# The g shift of a periodic solid from its orbital moment: the missing core term

The g tensor fixes the magnetic field at which an unpaired electron resonates in electron paramagnetic resonance (EPR). Its departure from the free-electron value $g_e$, the g shift, can be obtained from the orbital magnetic moment of the solid in zero field. We apply this converse formula to a model two-dimensional channel. **The first attempt, in Section 3, is wrong.** It leaves out the core reconstruction term, the moment of the current that circulates inside each atom, and for the parameters used here it gives a shift of the wrong sign.

## 1. The converse formula

We use SI units. The electron has charge $-e$ with $e>0$ and mass $m_e$, and $\mu_B=e\hbar/2m_e$. Angular momenta are in units of $\hbar$. The electrons are independent, the temperature is zero, and each unit cell holds one unpaired electron. Its spin is held fixed, so the spin operator is replaced by a vector $\mathbf s$ of length $S=1/2$. The spin-orbit coupling is $\lambda\,\boldsymbol\ell\cdot\mathbf s$, where $\boldsymbol\ell$ is the orbital angular momentum about the atom. Without this coupling and without a field, the orbital Hamiltonian is symmetric under time reversal.

In a field $\mathbf B$ the energy per cell is $g_e\mu_B\mathbf B\cdot\mathbf s+E_{\rm orb}(\mathbf B,\mathbf s)$. The g tensor is defined by writing the part bilinear in field and spin as $\mu_B\sum_{\alpha\beta}B_\alpha g_{\alpha\beta}s_\beta$. The shift $\Delta g_{\alpha\beta}=g_{\alpha\beta}-g_e\delta_{\alpha\beta}$ is therefore a mixed derivative:

$$\Delta g_{\alpha\beta}=\frac{1}{\mu_B}\left.\frac{\partial^2E_{\rm orb}}{\partial B_\alpha\,\partial s_\beta}\right|_{\mathbf B=0,\ \mathbf s=0}.\tag{1}$$

We require a gap between occupied and empty orbital states and take $E_{\rm orb}$ to be smooth, so the derivatives can be taken in either order.

- **Direct order.** By the Hellmann–Feynman theorem, the derivative with respect to $s_\beta$ is $\lambda\langle\ell_\beta\rangle$. Equation (1) then asks how much orbital circulation a field induces.
- **Converse order.** The derivative with respect to $B_\alpha$ is $-m_{{\rm orb},\alpha}$, where $\mathbf m_{\rm orb}$ is the orbital moment per cell. Equation (1) then asks how much moment the spin induces through the spin-orbit coupling, in zero field.

Time reversal flips both the spin and the moment, so $\mathbf m_{\rm orb}$ is odd in $\mathbf s$. The spin enters through the product $\lambda\mathbf s$, so the term after the linear one is of order $\lambda^3$. With the spin fixed along the unit vector $\mathbf e_\beta$, this gives the converse formula

$$\Delta g_{\alpha\beta}=-\frac{m_{{\rm orb},\alpha}(\mathbf e_\beta)}{S\mu_B}+O(\lambda^3).\tag{2}$$

Below, the g shift means the first term on the right of (2).

For a periodic insulator with one filled band, the Berry-phase theorem of orbital magnetization gives the moment per cell:

$$\mathbf m=\frac{e}{2\hbar}\,{\rm Im}\Big\langle\,\langle\partial_{\mathbf k}u|\times(H_{\mathbf k}+\varepsilon_{\mathbf k}-2\mu)|\partial_{\mathbf k}u\rangle\,\Big\rangle_{\mathbf k}.\tag{3}$$

Here $\langle\cdots\rangle_{\mathbf k}$ is the average over the Brillouin zone and $\mu$ is a chemical potential in the gap. The normalized cell-periodic state $|u\rangle$ is an eigenstate of $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$ with energy $\varepsilon_{\mathbf k}$. Equation (3) is the large-sample limit, per cell, of the expectation value of $-\tfrac e2\,\mathbf r\times\mathbf v$, with velocity $\mathbf v=(i/\hbar)[H,\mathbf r]$.

## 2. The two-band model

The channel is a square lattice of spacing $a$ in the $xy$ plane, with a $p_x$ and a $p_y$ orbital on each site. All its parameters are assumed, and every number below belongs to this model.

| Parameter | Meaning | Assumed value |
|---|---|---|
| $a$ | lattice spacing | 0.5 nm |
| $\Delta$ | crystal-field splitting, $p_y$ above $p_x$ | 2 eV |
| $t$ | hopping $p_x$–$p_x$ along $x$ and $p_y$–$p_y$ along $y$ | 0.3 eV |
| $w$ | hopping $p_x$–$p_y$ between diagonal neighbours | 0.1 eV |
| $\lambda$ | on-site spin-orbit constant | 20 meV |

The diagonal hopping to the site displaced by $(\delta_1a,\delta_2a)$, with $\delta_1,\delta_2=\pm1$, has amplitude $w\delta_1\delta_2$. Inside an atom the velocity is taken to be $\mathbf p/m_e$, and the spin Zeeman term carries $g_e$ unchanged. By these two premises the model has no on-site spin-orbit part of the velocity and no relativistic mass term.

Let $\tau_x,\tau_y,\tau_z$ be the Pauli matrices in the basis $(p_x,p_y)$. Since $\ell_zp_x=ip_y$ and $\ell_zp_y=-ip_x$, we have $\ell_z=\tau_y$. The operators $\ell_x$ and $\ell_y$ have no matrix elements within this pair, so the spin-orbit term is $\lambda s_z\tau_y$. A spin in the plane then induces no moment, and the flat sheet carries no in-plane moment. The component left to calculate is $\Delta g_{zz}$, for which we set $s_z=S$.

Write $k_1=k_xa$, $k_2=k_ya$, $c_1=\cos k_1$ and $c_2=\cos k_2$. Summing the hoppings with their Bloch phases gives

$$H_{\mathbf k}=\varepsilon_0+\mathbf d\cdot\boldsymbol\tau,\qquad \varepsilon_0=t(c_1+c_2),\tag{4}$$

$$\mathbf d=\Big(-4w\sin k_1\sin k_2,\ \ \lambda S,\ \ -\tfrac12\Delta+t(c_1-c_2)\Big).\tag{5}$$

The bands are $\varepsilon_\pm=\varepsilon_0\pm d$, with $d=|\mathbf d|$. The lower eigenvalue of a Hermitian matrix cannot exceed either diagonal element, and the upper one cannot lie below either. Hence $\varepsilon_-\le-\Delta/2+2|t|$ and $\varepsilon_+\ge\Delta/2-2|t|$. For $\Delta>4|t|$, which our values satisfy, a gap surrounds zero energy. The unpaired electrons fill the lower band.

## 3. The wrong attempt

**This attempt contains one faulty line, and its answer is wrong.**

**Step 1.** Insert the $2\times2$ matrix (4) and its lower eigenvector $|u\rangle$ into (3), and call the result $m_{\rm lat}$. The two terms of the cross product contribute equally to the imaginary part. With $\partial_1=\partial/\partial k_1$ and $\partial_2=\partial/\partial k_2$,

$$\frac{m_{\rm lat}}{\mu_B}=\frac{1}{E_a}\Big\langle{\rm Im}\,\langle\partial_1u|(H_{\mathbf k}+\varepsilon_--2\mu)|\partial_2u\rangle\Big\rangle_{\mathbf k},\qquad E_a=\frac{\hbar^2}{2m_ea^2}.\tag{6}$$

The energy scale $E_a$ is 0.152 eV.

**Step 2.** Insert the two eigenstates as a complete set. The lower state contributes a real number, because $\langle u|\partial_1u\rangle$ and $\langle u|\partial_2u\rangle$ are both imaginary. The upper state carries the factor $\varepsilon_++\varepsilon_--2\mu=2(\varepsilon_0-\mu)$. In terms of the Berry curvature $\Omega=-2\,{\rm Im}\langle\partial_1u|\partial_2u\rangle$,

$$\frac{m_{\rm lat}}{\mu_B}=-\frac{1}{E_a}\big\langle(\varepsilon_0-\mu)\,\Omega\big\rangle_{\mathbf k}.\tag{7}$$

**Step 3.** The lower state of a two-level Hamiltonian has $\Omega=\mathbf d\cdot(\partial_1\mathbf d\times\partial_2\mathbf d)/2d^3$. The second component of $\mathbf d$ is constant, so the triple product is $4\lambda Stw\,(c_2\sin^2k_1+c_1\sin^2k_2)$. Replacing each $\sin^2$ by $1-\cos^2$ gives

$$\Omega=\frac{2\lambda Stw\,(c_1+c_2)(1-c_1c_2)}{d^3}.\tag{8}$$

**Step 4.** The substitution $(k_1,k_2)\to(\pi-k_2,\pi-k_1)$ leaves $d$ unchanged and reverses $\Omega$. The zone average of $\Omega$ is therefore zero, and $\mu$ drops out of (7):

$$m_{\rm lat}=-\mu_B\,\frac{2\lambda St^2w}{E_a}\left\langle\frac{(c_1+c_2)^2(1-c_1c_2)}{d^3}\right\rangle_{\mathbf k}.\tag{9}$$

**Step 5.** Take this as the orbital moment of the cell,

$$m_{{\rm orb},z}=m_{\rm lat}\qquad\text{(wrong)},\tag{W1}$$

and insert it into (2):

$$\Delta g_{zz}=\frac{2\lambda t^2w}{E_a}\left\langle\frac{(c_1+c_2)^2(1-c_1c_2)}{d^3}\right\rangle_{\mathbf k}\qquad\text{(wrong)}.\tag{W2}$$

The integrand is nowhere negative, so for positive $\lambda$ and $w$ the attempt predicts a positive shift. Numerical integration gives the **wrong value** $\Delta g_{zz}$ = 0.00155.

When $t$, $w$ and $\lambda$ are small compared with $\Delta$, we can put $d=\Delta/2$. The numerator averages to $1/2$, and the right side of (W2) becomes

$$\frac{8\lambda t^2w}{E_a\Delta^3}.\tag{10}$$

This answer is dimensionless, starts at first order in $\lambda$ and is independent of $\mu$. None of those three checks exposes the fault.

## 4. The symptom: isolated atoms lose their g shift

Switch off the hopping, $t=w=0$. The solid becomes an array of isolated atoms, and (W2) gives zero.

An isolated atom can be solved without any Berry phase. A field along $z$ adds the orbital Zeeman term $\mu_BB\ell_z$, so to first order in the field the orbital Hamiltonian is

$$H_{\rm atom}=-\tfrac12\Delta\,\tau_z+(\lambda s_z+\mu_BB)\,\tau_y.$$

Its lower eigenvalue is

$$E_{\rm orb}=-\sqrt{\tfrac14\Delta^2+(\lambda s_z+\mu_BB)^2}=-\frac\Delta2-\frac{(\lambda s_z+\mu_BB)^2}{\Delta}+\dots$$

The cross term is $-2\lambda s_z\mu_BB/\Delta$, and the definition (1) gives

$$\Delta g_{zz}^{\rm atom}=-\frac{2\lambda}{\Delta}.\tag{11}$$

For our parameters this is −0.0200. The attempt thus gives zero for a system whose shift is finite, and by (10) it approaches that zero as the third power of the hopping. Scaling all hoppings to zero and comparing with (11) is a test that (W2) fails.

## 5. The faulty line

The faulty line is (W1). Steps 1 to 4 evaluate (3) correctly for the matrix (4), but (3) returns the moment that belongs to the position operator used to build $H_{\mathbf k}$. In (4) the Bloch phases contain the site positions $\mathbf R$. The position operator is thus $\hat{\mathbf R}$, which places both orbitals at the centre of their atom. A current that circulates about that centre has no lever arm in $\hat{\mathbf R}\times\mathbf v$ and is not counted.

The lost term appears when (3) is applied to the full wave function. Take atoms that do not overlap, each with the occupied orbital $\chi(\boldsymbol\rho)$, where $\boldsymbol\rho=\mathbf r-\mathbf R$. Near each site the cell-periodic function is

$$u_{\mathbf k}=e^{-i\mathbf k\cdot\boldsymbol\rho}\chi(\boldsymbol\rho),\qquad\partial_{\mathbf k}u_{\mathbf k}=-i\boldsymbol\rho\,u_{\mathbf k}.$$

This derivative is nonzero although the two orbital coefficients do not depend on $\mathbf k$. Step 1 differentiated the coefficients and missed it.

Insert the derivative into (3). The constant $\varepsilon_{\mathbf k}-2\mu$ multiplies the real number $\langle\chi|\rho_x\rho_y|\chi\rangle$ and drops out. With $[H,\boldsymbol\rho]=-i\hbar\mathbf v$ and $\mathbf v=\mathbf p/m_e$, the remainder is

$$m_z=\frac{e}{\hbar}\,\frac{\langle\chi|\rho_xH\rho_y-\rho_yH\rho_x|\chi\rangle}{2i}=-\frac e2\langle\chi|(\boldsymbol\rho\times\mathbf v)_z|\chi\rangle=-\mu_B\langle\chi|\ell_z|\chi\rangle.\tag{12}$$

Equation (3) therefore contains the atomic moment when it is given the full wave function. Once the interior of each atom has been reduced to two coefficients, that moment has to be restored as a separate on-site term. This is the core reconstruction term of the model.

## 6. The mended derivation

Equation (2) rests on $m_{{\rm orb},z}=-\partial E_{\rm orb}/\partial B$, so the moment operator must be $-\partial H/\partial B$, with every field-dependent term of $H$ included. We take the field to couple to the orbitals in two ways.

1. Each site has the orbital Zeeman term $\mu_BB\tau_y$, as in Section 4.
2. Each hopping from $\mathbf R'$ to $\mathbf R$ acquires the Peierls phase $\exp\big[-(ie/\hbar)\int_{\mathbf R'}^{\mathbf R}\mathbf A\cdot d\mathbf l\big]$, integrated along the straight bond, where $\mathbf A$ is the vector potential.

In the gauge $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, the line integral is $\tfrac12B(X'Y-Y'X)$, where $\mathbf R=(X,Y)$. The lattice velocity $\mathbf v=(i/\hbar)[H,\hat{\mathbf R}]$ has matrix elements $(i/\hbar)H_{\mathbf R\mathbf R'}(\mathbf R'-\mathbf R)$. The spin-orbit term is on-site, so it commutes with $\hat{\mathbf R}$ and adds nothing to this velocity. Differentiating both couplings at $B=0$ gives

$$\hat m_z=-\frac{\partial H}{\partial B}=-\frac e2(\hat{\mathbf R}\times\mathbf v)_z-\mu_B\tau_y.\tag{13}$$

The first term is the one that Steps 1 to 4 evaluated, and it contributes $m_{\rm lat}$. The second is the core term. In the lower state the vector $\langle u|\boldsymbol\tau|u\rangle$ equals $-\mathbf d/d$, so $\langle u|\tau_y|u\rangle=-\lambda S/d$. The line that replaces (W1) is

$$m_{{\rm orb},z}=m_{\rm lat}+m_{\rm core},\qquad m_{\rm core}=\mu_B\lambda S\left\langle\frac1d\right\rangle_{\mathbf k}.\tag{14}$$

Inserting (9) and (14) into (2) gives the mended result:

$$\boxed{\Delta g_{zz}=-\lambda\left\langle\frac1d\right\rangle_{\mathbf k}+\frac{2\lambda t^2w}{E_a}\left\langle\frac{(c_1+c_2)^2(1-c_1c_2)}{d^3}\right\rangle_{\mathbf k}}\tag{15}$$

We call the first term $\Delta g_{\rm core}$ and the second $\Delta g_{\rm lat}$. Their values are −0.0218 and 0.00155, and the total is $\Delta g_{zz}$ = −0.0202.

At $t=w=0$, equation (15) gives $-\lambda/\sqrt{\Delta^2/4+\lambda^2S^2}$. To first order in $\lambda$ this is the atomic result (11), so the symptom has gone.

Equation (15) holds under the premises used: independent electrons at zero temperature, a fixed spin, a filled lower band with $\Delta>4|t|$, the two field couplings above, and no mass term or on-site spin-orbit velocity. It equals the mixed derivative (1) up to terms of order $\lambda^3$.

## 7. Two checks

### Linear response

Take a square flake of $N\times N$ sites with open edges. To first order in spin and field, the perturbation is $\lambda s_z\ell_z-B\hat m_z$. The Hamiltonian has no term in the product $s_zB$, because the spin-orbit term carries no Peierls phase. The bilinear energy is therefore the cross term of second-order perturbation theory, and (1) becomes

$$\Delta g_{zz}=\frac{2\lambda}{N^2\mu_B}\sum_{i\ \rm occupied}\ \sum_{j\ \rm empty}\frac{{\rm Re}\big[\langle i|\ell_z|j\rangle\langle j|\hat m_z|i\rangle\big]}{\varepsilon_j-\varepsilon_i},\tag{16}$$

with states and energies taken at $\lambda=0$ and $B=0$.

If $-B\hat m_z$ perturbs the states and $\lambda\ell_z$ is measured, (16) is the induced-current linear response, the model's form of the gauge-including projector augmented wave (GIPAW) expression. If $\lambda s_z\ell_z$ perturbs the states and $\hat m_z$ is measured, the same sum is the converse formula to first order in $\lambda$. The two routes agree at that order provided they use the same $\hat m_z$. It follows that dropping the core term from both would leave them in agreement and both wrong, whereas the atomic limit exposes the omission.

The core part of (16) can be summed directly for the infinite lattice. At $\lambda=0$ the matrix (4) is real, so its eigenvectors have the form $(\cos\theta,\sin\theta)$ and $(-\sin\theta,\cos\theta)$. The element of $\tau_y$ between them has modulus 1, and the energy denominator is $2d$. The sum is $-\lambda\langle1/d\rangle_{\mathbf k}$, which is the first term of (15) with $\lambda=0$ inside $d$.

Setting $\lambda=0$ inside $d$ in both terms of (15) gives the first-order shift −0.020236, against −0.020234 with $\lambda$ retained.

### A flake in a finite field

The second check uses no Berry phase. Build the flake Hamiltonian with its Peierls phases at $B$ = 1 T, diagonalize it, and add the lowest $N^2$ eigenvalues to obtain the energy $E_N(B,s_z)$. Time reversal gives $E_N(B,-S)=E_N(-B,S)$, so

$$G_N=\frac{E_N(B,S)-E_N(B,-S)}{2S\mu_BB}$$

is a central difference for the mixed derivative (1), summed over the flake. We fit $G_N$ to a bulk term in $N^2$, an edge term in $N$ and a constant for the corners. With $N=4,5,6$, the bulk coefficient is $(G_6-2G_5+G_4)/2$.

| Quantity | Peierls phases without core term | Both couplings |
|---|---|---|
| $G_4/16$ | 8.00 × 10⁻⁴ | −0.0205 |
| $G_5/25$ | 9.28 × 10⁻⁴ | −0.0205 |
| $G_6/36$ | 0.00102 | −0.0204 |
| Bulk coefficient | 0.00155 | −0.0202 |
| Zone integral | 0.00155, from (W2) | −0.0202, from (15) |

In each column the bulk coefficient agrees with the zone integral to within 2 percent. The first column confirms the algebra of Steps 1 to 4 and shows that (W2) is the shift of a Hamiltonian that lacks the orbital Zeeman term. The second confirms (15).

## 8. The size of the error

Subtracting (15) from (W2) gives the error of the attempt:

$$\Delta g_{zz}^{\rm wrong}-\Delta g_{zz}=\lambda\left\langle\frac1d\right\rangle_{\mathbf k}.\tag{17}$$

From (5), the zone average of $d^2$ is $\Delta^2/4+t^2+4w^2+\lambda^2S^2$. The function $x^{-1/2}$ is convex, so for $\lambda>0$ Jensen's inequality gives

$$\lambda\left\langle\frac1d\right\rangle_{\mathbf k}\ge\frac{\lambda}{\sqrt{\Delta^2/4+t^2+4w^2+\lambda^2S^2}}.$$

No choice of hopping makes the error vanish. For our parameters the bound is 0.0188 and the error itself is 0.0218, which is 108 percent of the magnitude of the correct shift.

The table follows both answers as $t$ and $w$ are scaled together.

| Hopping | Wrong, (W2) | Core term | Correct, (15) |
|---|---|---|---|
| Zero | 0 | −0.0200 | −0.0200 |
| Half the assumed values | 1.57 × 10⁻⁴ | −0.0204 | −0.0202 |
| Assumed values | 0.00155 | −0.0218 | −0.0202 |

For small hopping, (10) and (11) give the ratio of the term kept to the term dropped:

$$\frac{\Delta g_{\rm lat}}{\Delta g_{\rm core}}\approx-\frac{4t^2w}{E_a\Delta^2}.$$

This estimate is −0.0591 for the assumed values, and the full integrals give −0.0709. The attempt kept the smaller of two contributions of opposite sign, which is why its sign is wrong.

The wrong shift (W2) is compared below with the correct shift (15) and its core term, for hoppings $\xi t$ and $\xi w$ with $t$ = 0.3 eV and $w$ = 0.1 eV. The parameters $a$, $\Delta$ and $\lambda$ keep their assumed values, and the zone averages are approximated by sums over a coarse grid. The wrong shift rises from zero as the hopping grows, whereas the correct one stays close to the atomic value −0.0200, because the lattice term largely offsets the change in the core term.

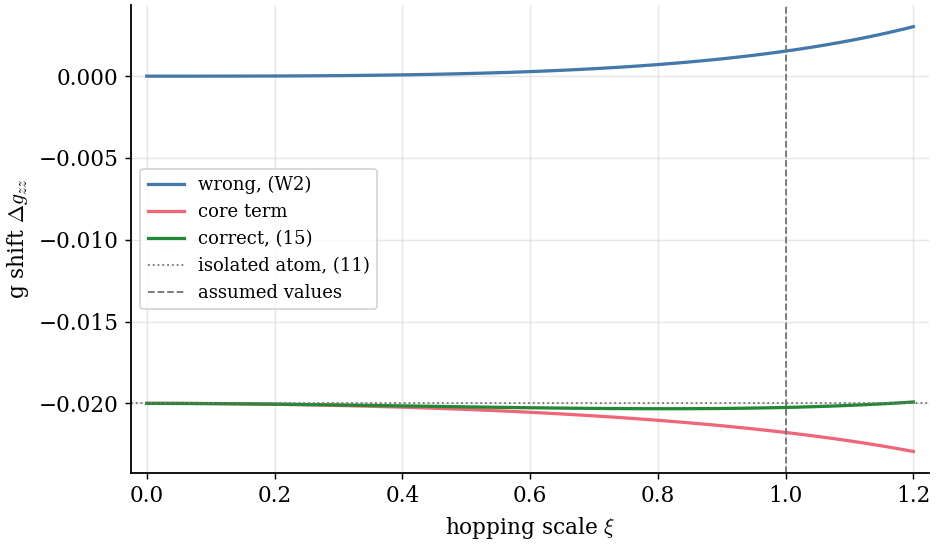

For a spin $1/2$ with the field along $z$, the resonance condition at frequency $\nu$ is $h\nu=(g_e+\Delta g_{zz})\mu_BB$. At 9.5 GHz a free electron resonates at 339.0 mT. The wrong attempt puts the line of the model channel below that field, at 338.7 mT, and the mended formula puts it above, at 342.4 mT. Omitting the core reconstruction term misplaces the line by 3.7 mT.